# Cobalt silicide encroachment under a spacer

## Problem

A cobalt contact ends at the outer edge of a dielectric spacer, at $x=0$. During an anneal a single cobalt silicide phase grows from this edge along the silicon body under the spacer. Its front lies at $x=L(t)$, with $L(0)=0$. Two bodies are compared:

- **Film:** a wide silicon film of thickness $h$. The face under the spacer is a fast diffusion path. The opposite face and the side faces are not.
- **Wire:** a cylindrical silicon wire of radius $R$, enclosed by the spacer. Its whole lateral surface is a fast path.

Here "surface" means the boundary between silicide and spacer. The following data describe a model system.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Anneal temperature | $T$ | 800 K | given |
| Anneal time | $t_a$ | 10 s | given |
| Spacer width along $x$ | $w$ | 30 nm | given |
| Film thickness | $h$ | 20 nm | given |
| Wire radius | $R$ | 10 nm | given |
| Effective thickness of the surface path | $\delta$ | 0.5 nm | assumed |
| Volume diffusivity of mobile Co | $D_v$ | 100 nm²/s | assumed |
| Surface diffusivity of mobile Co | $D_s$ | 10000 nm²/s | assumed |
| Density of mobile Co, both paths | $C$ | 0.5 nm⁻³ | assumed |
| Co atoms per volume of silicide | $N$ | 25 nm⁻³ | assumed |
| Drop in Co chemical potential, source to front | $\Delta\mu$ | 0.1 eV | assumed |

**Premises.**

1. The cobalt source is inexhaustible and holds the chemical potential at $x=0$ constant.
2. The reaction at the front is fast, so the potential there is constant too. The front stays plane, because arriving atoms spread over it without a further drop in potential.
3. Cobalt is the moving species. The silicide takes the place of the consumed silicon without a change of length or cross-section.
4. $C$, $D_v$ and $D_s$ are uniform and constant, and the chemical potential $\mu$ depends on $x$ alone.
5. The cobalt that fills the surface path itself is left out of the balance at the front.

**Tasks.**

(a) Derive $L(t)$ for the film and for the wire.

(b) Calculate $L(t_a)$ for both bodies, and the share of the cobalt current that the surface carries.

(c) Find the time at which each front reaches the inner edge of the spacer, $x=w$. Compare it with the time for a body without a fast path.

(d) Find the film thickness and the wire radius at which surface and volume carry equal currents.

(e) In a separate made-up test, two films with the same diffusion parameters are annealed together for 20 s at one temperature. The film of thickness $h_1$ = 10 nm shows $L_1$ = 30 nm, and the film of thickness $h_2$ = 40 nm shows $L_2$ = 20 nm. Each has one fast face. Determine the volume growth constant and the length $s=\delta D_s/D_v$ for these films.

## Solution

### (a) Growth law

**Current.** Let the body have cross-section $A$, and let $P$ be the length of its perimeter that acts as a fast path. The diffusivities are defined through the mobility $D/(k_BT)$, so a mobile atom drifts with velocity $-(D/k_BT)\,d\mu/dx$. The volume offers the area $A$ and the surface path the effective area $P\delta$. With the same $C$ and the same gradient in both, the total current in atoms per second is

$$
I=-\frac{C}{k_BT}\left(D_vA+D_s\delta P\right)\frac{d\mu}{dx}.
$$

Behind the front the cobalt content does not change with time, so $I$ is the same at every $x$ between 0 and $L$. The gradient is therefore uniform and equals $-\Delta\mu/L$:

$$
I=\frac{C\,\Delta\mu}{k_BT\,L}\left(D_vA+D_s\delta P\right).
$$

**Balance at the front.** An advance $dL$ converts the volume $A\,dL$ and takes up $NA\,dL$ cobalt atoms. Hence

$$
NA\frac{dL}{dt}=I
\quad\Rightarrow\quad
L\frac{dL}{dt}=\frac{D_vC\,\Delta\mu}{Nk_BT}\left(1+\frac{\delta D_sP}{D_vA}\right).
$$

**Integration.** With $L(0)=0$,

$$
L^2=K_v(1+q)\,t,\qquad
K_v=\frac{2D_vC\,\Delta\mu}{Nk_BT},\qquad
q=\frac{\delta D_s}{D_v}\,\frac{P}{A}.
$$

The number $q$ is the ratio of the surface current to the volume current.

**Geometry.** For a film of width $b$ with one fast face, $P=b$ and $A=bh$. For the wire, $P=2\pi R$ and $A=\pi R^2$. Therefore

$$
q_{\text{film}}=\frac{\delta D_s}{hD_v},\qquad
q_{\text{wire}}=\frac{2\,\delta D_s}{RD_v}.
$$

### (b) Encroachment after the anneal

The thermal energy is $k_BT$ = 0.06894 eV. The volume growth constant follows as

$K_v$ = 2 × (100 nm²/s) × (0.5 nm⁻³) × (0.1 eV) / [(25 nm⁻³) × (0.06894 eV)] = **5.80 nm²/s**.

The densities cancel in units, as do the energies, and the unit of $D_v$ remains.

**Film.**

$q_{\text{film}}$ = (0.5 nm × 10000 nm²/s) / (20 nm × 100 nm²/s) = 2.50

$L^2$ = (5.80 nm²/s) × (1 + 2.50) × (10 s) = 203 nm²

$L_{\text{film}}$ = **14.3 nm**

**Wire.**

$q_{\text{wire}}$ = (2 × 0.5 nm × 10000 nm²/s) / (10 nm × 100 nm²/s) = 10

$L^2$ = (5.80 nm²/s) × (1 + 10) × (10 s) = 638 nm²

$L_{\text{wire}}$ = **25.3 nm**

Both lengths are smaller than $w$ = 30 nm, so both fronts are still under the spacer.

**Surface share.** The surface carries the fraction $q/(1+q)$ of the current. This is 71.4 % in the film and 90.9 % in the wire.

**Comparison of the bodies.** The wire diameter equals the film thickness. Setting $R=h/2$ gives $q_{\text{wire}}=4q_{\text{film}}$, and at equal times

$$
\left(\frac{L_{\text{wire}}}{L_{\text{film}}}\right)^2=\frac{1+4q_{\text{film}}}{1+q_{\text{film}}}=4-\frac{3}{1+q_{\text{film}}}.
$$

For positive $q_{\text{film}}$ the length ratio thus lies between 1 and 2. Here it is 1.77.

**Size of the omitted term.** The surface path holds $C\delta P$ cobalt atoms per unit length, against $NA$ in the silicide. Including them would replace $NA$ by $NA+C\delta P$ in the balance and divide $L^2$ by $1+\varepsilon$, with $\varepsilon=C\delta P/(NA)$. For the film $\varepsilon$ = 5.00 × 10⁻⁴, and for the wire $\varepsilon$ = 0.00200. Both corrections to $L^2$ are below one per cent.

### (c) Time to cross the spacer

Setting $L=w$ in the growth law gives

$$
t_w=\frac{w^2}{K_v(1+q)}.
$$

With $w^2$ = 900 nm² and $K_v$ = 5.80 nm²/s:

| Body | $1+q$ | $t_w$ |
|---|---|---|
| No fast path | 1 | 155 s |
| Film, one fast face | 3.50 | 44.3 s |
| Wire | 11 | 14.1 s |

The fast path shortens the crossing time by the factor $1+q$. An anneal that is to keep the silicide under the spacer must end before 44.3 s for the film and before 14.1 s for the wire.

### (d) Equal currents in surface and volume

The currents are equal when $q=1$. This gives

$$
h^*=\frac{\delta D_s}{D_v},\qquad R^*=\frac{2\,\delta D_s}{D_v}.
$$

$h^*$ = (0.5 nm × 10000 nm²/s) / (100 nm²/s) = **50 nm**

$R^*$ = 2 × 50 nm = **100 nm**

Since $q$ varies as $1/h$ or $1/R$, the surface carries more than half of the current in any thinner body. The film and the wire of part (b) both belong to this range.

The plot below shows the crossing time $t_w$ against the film thickness $h$ or the wire diameter $2R$, with the spacer width held at 30 nm, the temperature at 800 K and the diffusion data as in the table. In thin bodies the surface path dominates and $t_w$ falls with decreasing size, while in thick ones both curves approach the value of 155 s without a fast path. At the marked sizes $h^*$ and $2R^*$, where the two currents are equal, the respective crossing time is half that value.

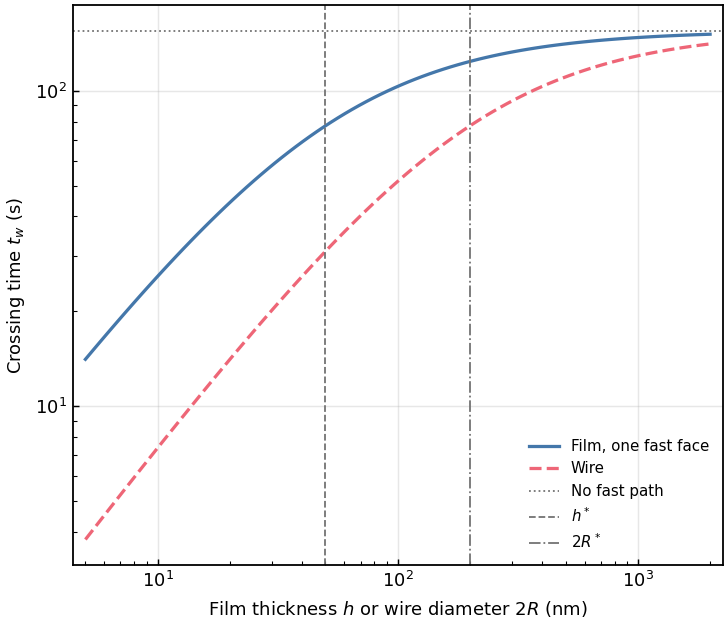

### (e) Separating the two paths by thickness

Let $K$ be the volume growth constant of the test films and $t'$ their anneal time. The growth law reads

$$
L_1^2=K\left(1+\frac{s}{h_1}\right)t',\qquad
L_2^2=K\left(1+\frac{s}{h_2}\right)t'.
$$

Dividing the equations removes $K$ and $t'$. With $r=(L_1/L_2)^2$,

$$
1+\frac{s}{h_1}=r+\frac{rs}{h_2}
\quad\Rightarrow\quad
s=\frac{r-1}{1/h_1-r/h_2}.
$$

For $h_1<h_2$, a positive $s$ requires $1<r<h_2/h_1$. The readings give

$r$ = (30 nm / 20 nm)² = 2.25

and $h_2/h_1$ = 4, so the condition is met. Then

$s$ = (2.25 − 1) / [1/(10 nm) − 2.25/(40 nm)] = **28.6 nm**.

The second film now yields

$$
K=\frac{L_2^2}{t'(1+s/h_2)},
$$

$K$ = (20 nm)² / [(20 s) × (1 + 28.6 nm / 40 nm)] = **11.7 nm²/s**.

Inserting $L_1$ and $h_1$ in place of $L_2$ and $h_2$ returns the same $K$. The lengths depend on $\delta$ and $D_s$ through the product in $s$, so these readings fix $\delta D_s/D_v$ but not $\delta$ and $D_s/D_v$ separately.

## Results

| Quantity | Film | Wire |
|---|---|---|
| $q$ | 2.50 | 10 |
| $L(t_a)$ | 14.3 nm | 25.3 nm |
| Time to reach $x=w$ | 44.3 s | 14.1 s |
| Size for equal currents | $h^*$ = 50 nm | $R^*$ = 100 nm |

For the test films of part (e), $s$ = 28.6 nm and $K$ = 11.7 nm²/s.